Student: A fault map shows bad cells, and repair uses spare rows and spare columns. The claim I want to test is this: the least total number of replaced lines equals the largest number of faulty cells with no two in a common row or column. I don't see why a minimum over lines should equal a maximum over cells.

Lecturer: We prove it from four premises.

P1. The array has finitely many rows and columns, and the set F of faulty cells is completely known. A cell is written (i, j), with row i and column j.
P2. One spare row replaces one whole row, and one spare column replaces one whole column. Addresses on lines that are not replaced keep their original cells.
P3. The spares are fault-free, including the cell that serves an address whose row and column are both replaced.
P4. There are enough spares of each kind, so supply doesn't restrict the choice of lines.

"Line" means a row or a column of the original array.

Student: Before any theorem, why is repair a covering problem at all? Replacing lines is a hardware operation, and covering is a statement about sets.

Lecturer: Take an address (i, j). If row i or column j is replaced, P3 says that a good cell serves the address. If neither is replaced, P2 says that the original cell (i, j) serves it, and this cell is good exactly when it isn't in F. So the repaired array works at every address if and only if each faulty cell lies on at least one replaced line. A set of lines with that property is called a cover of F.

Student: Where did you use that the spares are fault-free?

Lecturer: In the first case. If a spare row had a bad cell, an address on the replaced row could still fail, and a cover would no longer guarantee a repair.

Now two definitions. Let τ be the least number of lines in a cover of F. Call a set of faulty cells independent if no two of them share a row or a column, and let ν be the largest size of an independent set. Both numbers exist because the array is finite. The theorem is Koenig's theorem applied to the fault map:

τ = ν.

**The lower bound**

Student: One direction first. Why can't a clever cover use fewer than ν lines?

Lecturer: Let M be an independent set and K a cover. Each fault in M lies on some line of K, so assign it one such line. Suppose two different faults of M were assigned the same line. Then they would share a row or a column, which independence forbids. The assignment therefore uses |M| different lines of K, and

|K| ≥ |M|.

This holds for every cover and every independent set. Taking the smallest K and the largest M gives τ ≥ ν.

Student: That is a bound, not an equality. Consider three objects joined pairwise by three links. Any two links share an object, so an independent set of links has size 1. Yet one object doesn't touch all three links, so a cover needs 2. Why can't faults behave like that?

Lecturer: In the fault map the objects are lines, and a link is a faulty cell, which joins its row to its column. Among three lines, two are of the same kind, and two rows or two columns have no cell in common. So your triangle can't occur. That excludes one obstruction. To exclude all of them, we construct a cover of size ν, and the construction treats rows and columns differently.

**Marking the lines**

Student: What do you start from?

Lecturer: From an independent set M of the largest size, |M| = ν. Each line carries at most one fault of M. Now mark lines by three rules.

A. Mark each row that carries no fault of M.
B. If row i is marked and (i, j) is a fault outside M, mark column j.
C. If column j is marked and (i, j) is a fault in M, mark row i.

Apply B and C until they mark no new line. This ends, because there are finitely many lines and each is marked once. Whenever B or C marks a line, record the line from which the mark came as its predecessor.

Student: Rule A also marks rows with no faults whatsoever. Doesn't that spoil the count?

Lecturer: No. Such a row has no fault through which B could mark a column, so it passes on no mark. And the cover will take its rows from the unmarked ones. Define

K = all unmarked rows together with all marked columns.

We need two facts: K covers F, and |K| ≤ |M|.

**K is a cover**

Student: I'll try to break the first. Suppose a fault (i, j) escapes K.

Lecturer: Then row i is marked and column j is unmarked. There are two cases.

Case 1: (i, j) is outside M. Row i is marked, so rule B marks column j. This contradicts the assumption.

Case 2: (i, j) is in M. Row i then carries a fault of M, so rule A did not mark it. Rule C must have marked it, from a marked column whose fault of M lies in row i. Row i carries one fault of M, namely (i, j), so that column is j. Again column j is marked, a contradiction.

No fault escapes, so K is a cover.

**Each marked column carries a fault of M**

Student: A cover could still be large. Why should it have no more lines than M has faults?

Lecturer: We attach to each line of K its own fault of M. For an unmarked row this fault exists: a row without one would have been marked by rule A. For a marked column we need an argument, and here the maximality of M enters.

Suppose a marked column carries no fault of M. Follow the predecessors back from it. A column was marked from a row by rule B, and a row was marked either from a column by rule C or at the start by rule A. Every predecessor was marked earlier than its successor, so no line repeats and the trace ends at a row marked by rule A. Written forwards, the chain is

i₀ → j₁ → i₁ → j₂ → … → iₖ₋₁ → jₖ,

with k ≥ 1. Row i₀ carries no fault of M, and neither does column jₖ.

Student: And what is wrong with such a chain?

Lecturer: It lets us enlarge M. The steps from a row to a column are the k faults

(i₀, j₁), (i₁, j₂), …, (iₖ₋₁, jₖ),

all outside M by rule B. The steps from a column to a row are the k − 1 faults

(i₁, j₁), (i₂, j₂), …, (iₖ₋₁, jₖ₋₁),

all in M by rule C. Remove the second list from M and add the first. The new set M′ has size

|M′| = |M| − (k − 1) + k = |M| + 1.

Student: The size is fine, but you have inserted k cells at once. They could collide with each other or with what remains of M.

Lecturer: Check both. The added faults lie in rows i₀, …, iₖ₋₁, which are all different, and in columns j₁, …, jₖ, which are all different. So they don't collide with each other.

Next take a fault that stays from M. It isn't in row i₀, because that row had no fault of M. It isn't in rows i₁, …, iₖ₋₁, because the one fault of M in each of them was removed. The same removal clears columns j₁, …, jₖ₋₁, and column jₖ had no fault of M by assumption. So nothing that stays meets an added fault. M′ is independent and larger than M, which contradicts the choice of M.

Student: What happens for k = 1? Your second list is then empty.

Lecturer: Then (i₀, j₁) is a fault whose row and column are both free of M. We remove nothing and add that fault. The same formula gives |M| + 1, and the same contradiction follows.

Hence each marked column carries a fault of M.

**Counting the lines of K**

Student: Each line of K now has a fault of M. But one fault has a row and a column. Couldn't it be counted twice?

Lecturer: There are three pairs to compare. Two unmarked rows have different faults, since the faults lie in different rows. Two marked columns have different faults, since the faults lie in different columns. There remains an unmarked row i and a marked column j. If they had the same fault of M, it would be (i, j), and rule C would have marked row i. That is impossible, as row i is unmarked.

So different lines of K have different faults of M, and |K| ≤ |M|. Since K is a cover, τ ≤ |K|. Put the pieces together:

τ ≤ |K| ≤ |M| = ν ≤ τ.

The two ends agree, so each inequality is an equality. Therefore τ = ν, and K is a least cover.

Student: Does this survive an array without faults?

Lecturer: Yes. M is empty, rule A marks every row, and no column is marked. K is empty as well, and the theorem reads 0 = 0.

**Finding a largest independent set**

Student: I could pick independent faults one after another until no further fault fits. Is that set good enough for the marking?

Lecturer: Not in general. Take faults at (1, 1), (1, 2) and (2, 1). If you pick (1, 1) first, it blocks both others and you stop with one fault. But (1, 2) and (2, 1) are independent, so ν is at least 2.

The proof supplies the remedy. Start from any independent set and apply the marking rules. If they reach a column without a fault of the set, exchange along the chain and gain one fault. Then clear the marks and start again. Each exchange raises the size by 1, and the size can't exceed the number of rows, so the procedure stops. When it stops, every marked column carries a fault of the current set M.

Student: How do you know that this final set is the largest? In the proof you assumed maximality.

Lecturer: Maximality was used for one purpose: to show that each marked column carries a fault of M. At the stop, that property holds directly. The covering argument and the counting argument then give a cover K with |K| ≤ |M|. The lower bound gives |M| ≤ ν ≤ τ ≤ |K|. Again all are equal, so M is a largest independent set and K is a least cover.

**A clustered defect in a DRAM subarray**

Student: Let's use it. A particle has destroyed a full 3 by 3 block of cells in a DRAM subarray. I say the answer is three lines.

Lecturer: For the block alone, yes. The three cells on its diagonal are independent, so at least three lines are needed, and its three rows suffice. Let us add four single-cell faults to the same subarray and work with this made-up fault map.

The block occupies rows r1, r2, r3 at addresses 200, 201, 202 and columns c1, c2, c3 at addresses 340, 341, 342. Two more rows, r4 at address 317 and r5 at address 401, have one fault each, both in column c1. Two more columns, c4 at address 88 and c5 at address 760, have one fault each, both in row r1. Listed by row, the faults are:

r1: c1, c2, c3, c4, c5
r2: c1, c2, c3
r3: c1, c2, c3
r4: c1
r5: c1

That makes 13 faulty cells, in five rows and five columns.

Student: Each of the four single faults lies on a line that already crosses the block. So three lines should still do.

Lecturer: Test it with the exchange. Start from the diagonal of the block:

M = {(r1, c1), (r2, c2), (r3, c3)}.

Row r4 carries no fault of M, so rule A marks it. Rule B marks c1 through the fault (r4, c1). Rule C marks r1 through (r1, c1), which is in M. Rule B then marks c4 through (r1, c4), and c4 carries no fault of M. The chain is

r4 → c1 → r1 → c4.

Remove (r1, c1), and add (r4, c1) and (r1, c4). The new set is

M′ = {(r1, c4), (r2, c2), (r3, c3), (r4, c1)}.

It has 4 faults, with no two in a common row or column. By the lower bound, three lines are not enough.

Student: There are five faulty rows and five faulty columns. Why not an independent set of five?

Lecturer: It would need one fault from each of the five faulty rows. Rows r4 and r5 each have their one fault in column c1, so both can't belong to the set. Hence ν = 4.

We can also count the independent sets of four. Such a set leaves out one faulty row. That row must be r4 or r5, since otherwise both would be present and share c1. This gives two choices, and the one that stays takes c1. Rows r2 and r3 then take c2 and c3 in two possible orders. Row r1 takes c4 or c5, again two choices. The total is 2 × 2 × 2 = 8.

Student: Now give me the lines.

Lecturer: Clear the marks and mark again, using M′. Among the faulty rows, r5 is the one without a fault of M′, so rule A marks it. Rule B marks c1. Rule C marks r4 through (r4, c1). The one fault of r4 is in M′, so rule B marks nothing further. The fault-free rows are marked by rule A and pass on no mark. The unmarked rows are r1, r2, r3, and the marked column is c1. So

K = {r1, r2, r3, c1}.

The three rows cover the block and the faults in c4 and c5. Column c1 covers the faults in r4 and r5. That is four lines, equal to ν.

Student: I'd like a check that doesn't use the theorem.

Lecturer: Choose any set S of the five faulty rows, and put yₙ = 1 if row rn is in S and yₙ = 0 if it isn't. Every column with a fault outside S must be replaced, and no other column need be. Column c1 is needed unless all five rows are chosen, c2 and c3 are needed unless r1, r2, r3 are all chosen, and c4 and c5 are needed unless r1 is chosen. The number of needed columns is

C = (1 − y₁y₂y₃y₄y₅) + 2(1 − y₁y₂y₃) + 2(1 − y₁),

and the total number of lines is

L = y₁ + y₂ + y₃ + y₄ + y₅ + C.

Go through the cases. If y₁ = 0, then C = 5 and L ≥ 5. If y₁ = 1 but r2 and r3 are not both chosen, then C = 3 and L = 4 + y₂ + y₃ + y₄ + y₅. This equals 4 when S = {r1}. If r1, r2, r3 are all chosen, then L = 4 + y₄ + y₅ − y₄y₅. This equals 4 when neither r4 nor r5 is chosen, and 5 otherwise.

Over all 32 choices of S the least value of L is 4, in agreement with ν. It is reached by 2 covers: {r1, r2, r3, c1} and {r1, c1, c2, c3}.

Student: Then a subarray with two spare rows and two spare columns is repairable, since it has four spares.

Lecturer: It isn't, and the reason is P4. With at most two replaced rows, r1, r2, r3 can't all be chosen, so y₁y₂y₃ = 0 and C ≥ 1 + 2 = 3. In every cover the larger of the two counts, rows or columns, is at least 3. Two of each therefore fail, although their total equals τ.

The number of replaced columns C is plotted against the number s of replaced rows for all 32 choices of S in this fault map, many of which coincide, together with the lower bound on C that follows from s + C ≥ ν. On the sloping part of the bound, where the total is ν, there are points at one row with three columns and at three rows with one column, but none at two of each.

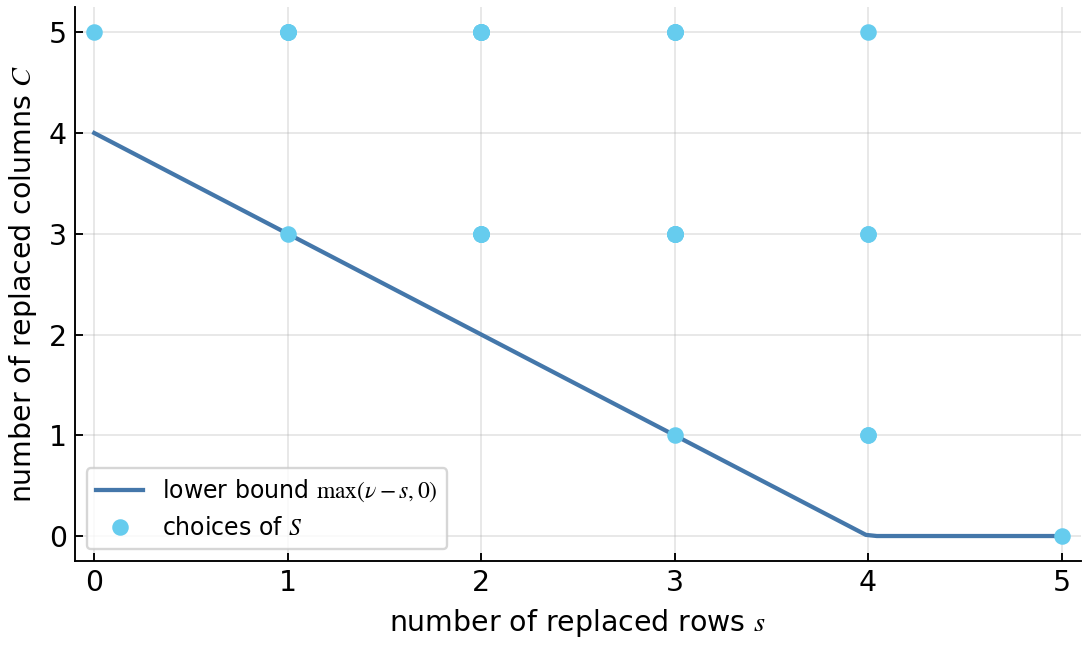

Student: So what does the number ν tell me when the spares are limited?

Lecturer: If the total number of spares is below ν, repair is impossible, because every cover has at least ν lines. If there are at least ν spare rows and at least ν spare columns, repair is possible, because a least cover has ν lines and can't need more than ν of either kind. Between these conditions the split can matter. For this fault map, three spare rows with one spare column suffice, and so does one spare row with three spare columns.